\section*{Screening masses beyond second order in the free energy}

\paragraph{Premises.}
Take the isotropic Ginzburg--Landau functional in SI units, with pair charge $-2e$, penetration depth $\lambda$ and coherence length $\xi$. Set $\kappa=\lambda/\xi$, $\Phi_0=h/2e$, $B_c=\Phi_0/(2\sqrt2\,\pi\lambda\xi)$. The order parameter is $fe^{-i\varphi}$, with $f=1$ in the uniform state. Without vortices, $\varphi$ is smooth and is absorbed into
\begin{equation}
\mathbf a=\frac{\mathbf A-(\Phi_0/2\pi)\nabla\varphi}{\sqrt2\,B_c\lambda}.
\end{equation}
From here on, coordinates are in units of $\lambda$, so $\mathbf B=\sqrt2\,B_c\nabla\times\mathbf a$. The free-energy density, in units of $B_c^2/\mu_0$, is
\begin{equation}
w=\tfrac12(1-f^2)^2+\kappa^{-2}(\nabla f)^2+f^2a^2+(\nabla\times\mathbf a)^2 .
\label{eq:w}
\end{equation}

\paragraph{Where the assumption enters.}
Put $f=1+u$:
\begin{equation}
\begin{split}
w={}&\kappa^{-2}(\nabla u)^2+2u^2+(\nabla\times\mathbf a)^2+a^2\\
&+2ua^2+2u^3+u^2a^2+\tfrac12u^4 .
\end{split}
\end{equation}
The weak-field assumption discards the second line. The fields then decouple: $\nabla^2\mathbf a=\mathbf a$ and $\nabla^2u=2\kappa^2u$. The masses, defined as inverse decay lengths, are
\begin{equation}
m_A=\frac1\lambda,\qquad m_H=\frac{\sqrt2}{\xi},\qquad r\equiv\frac{m_H}{m_A}=\sqrt2\,\kappa ,
\end{equation}
with $r=1$ at the type I/type II boundary $\kappa=1/\sqrt2$.

\paragraph{Dropping it.}
Let the superconductor fill $x>0$ in an applied field $B_0\hat{\mathbf z}$, with $\mathbf a=a(x)\hat{\mathbf y}$ and no surface energy term. Varying \eqref{eq:w} gives
\begin{equation}
a''=f^2a,\qquad f''=\tfrac12r^2f\,(f^2-1+a^2),
\label{eq:gl}
\end{equation}
with $f'(0)=0$, $a'(0)=b\equiv B_0/(\sqrt2\,B_c)$, and $u,a\to0$ at infinity. For $b\ll1$, expand using the symmetry under field reversal:
\begin{equation}
a=-be^{-x}+b^3a_3+\dots,\qquad u=b^2u_2+\dots
\end{equation}
The term $2ua^2$ is of order $b^4$; the other discarded terms start at $b^6$ or higher.

At order $b^2$, $u_2''-r^2u_2=\tfrac12r^2e^{-2x}$. With $u_2'(0)=0$,
\begin{equation}
u_2=-\frac{r\,(re^{-2x}-2e^{-rx})}{2(r^2-4)},\qquad u_2(0)=-\frac{r}{2(r+2)} .
\label{eq:u}
\end{equation}
At $r=2$ the limit is $u_2=-\tfrac14(1+2x)e^{-2x}$.

At order $b^3$, $a_3''-a_3=-2u_2e^{-x}$ with $a_3'(0)=0$. Multiply by $e^{-x}$ and integrate by parts:
\begin{equation}
a_3(0)=2\int_0^\infty u_2e^{-2x}\,dx=-\frac{r(r+4)}{4(r+2)^2}.
\end{equation}
Define $\lambda_{\rm eff}=(\lambda/B_0)\int_0^\infty B\,dx=-\lambda a(0)/b$. The first correction is
\begin{equation}
\frac{\lambda_{\rm eff}}{\lambda}-1=C\left(\frac{B_0}{B_c}\right)^2,\qquad C=\frac{r(r+4)}{8(r+2)^2}.
\label{eq:leff}
\end{equation}

Check: for $r\to\infty$, \eqref{eq:gl} gives $f^2=1-a^2$ and the first integral $a'^2=a^2-a^4/2$. Hence $\lambda_{\rm eff}/\lambda=[2/(1+\sqrt{1-2b^2})]^{1/2}=1+b^2/4+\dots$, matching $C\to1/8$.

\paragraph{Consequence for the tails.}
The source of $a_3$ decays faster than $e^{-x}$, so the magnetic tail keeps the decay length $\lambda$. The amplitude \eqref{eq:u} decays at the rate $\min(m_H,2m_A)$. For $\kappa>\sqrt2$ the ratio of the two tail rates is therefore $2$ rather than $\sqrt2\,\kappa$: the screening current drives the amplitude.

Does the amplitude tail keep steepening as $m_H$ grows? The figure shows the depression \eqref{eq:u}, divided by its surface value, on a logarithmic scale for $r=1/2$, $1$, $4$ and the value $r$ = 141 of the MoSi model below. For $r<2$ the tail steepens with $r$, but the two curves with $r>2$ become parallel, both falling as $e^{-2x}$, and the one for $r=4$ lies far above the decay $e^{-4x}$ that its mass $m_H$ alone would give.

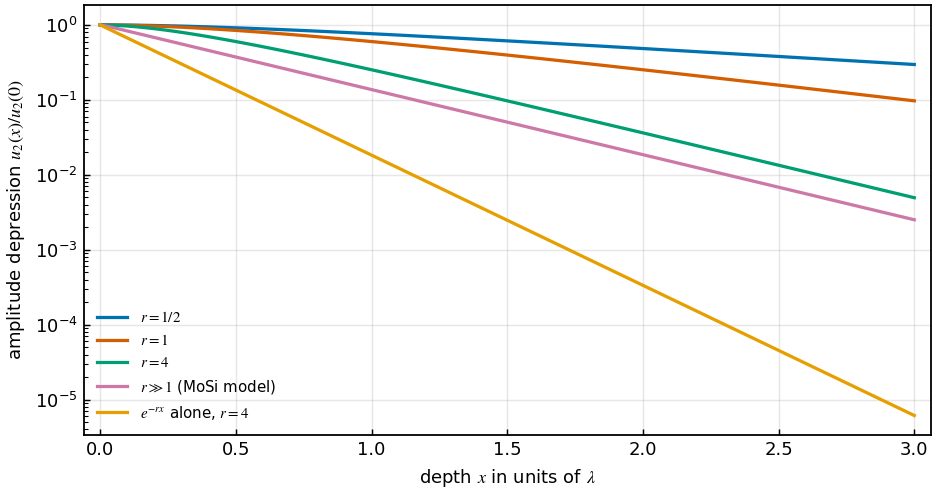

\paragraph{Size.}
As a model for amorphous MoSi much thicker than $\lambda$, assume $\lambda$ = 600 nm and $\xi$ = 6 nm at the working temperature, and a vortex-free state. The results are the model's, not the material's: $r$ = 141, $B_c$ = 64.6 mT, $C$ = 0.125.

At $B_0$ = 2 mT, \eqref{eq:leff} lengthens the penetration depth by 0.012\,\%, and \eqref{eq:u} lowers the surface amplitude by 0.024\,\%. At 20 mT the changes are 1.2\,\% and 2.4\,\%.

The amplitude depression decays over $\lambda/2$ = 300 nm. The term with decay length $\xi/\sqrt2$ = 4.24 nm has, at the surface, a magnitude $2/r$ = 1.4\,\% of the driven term.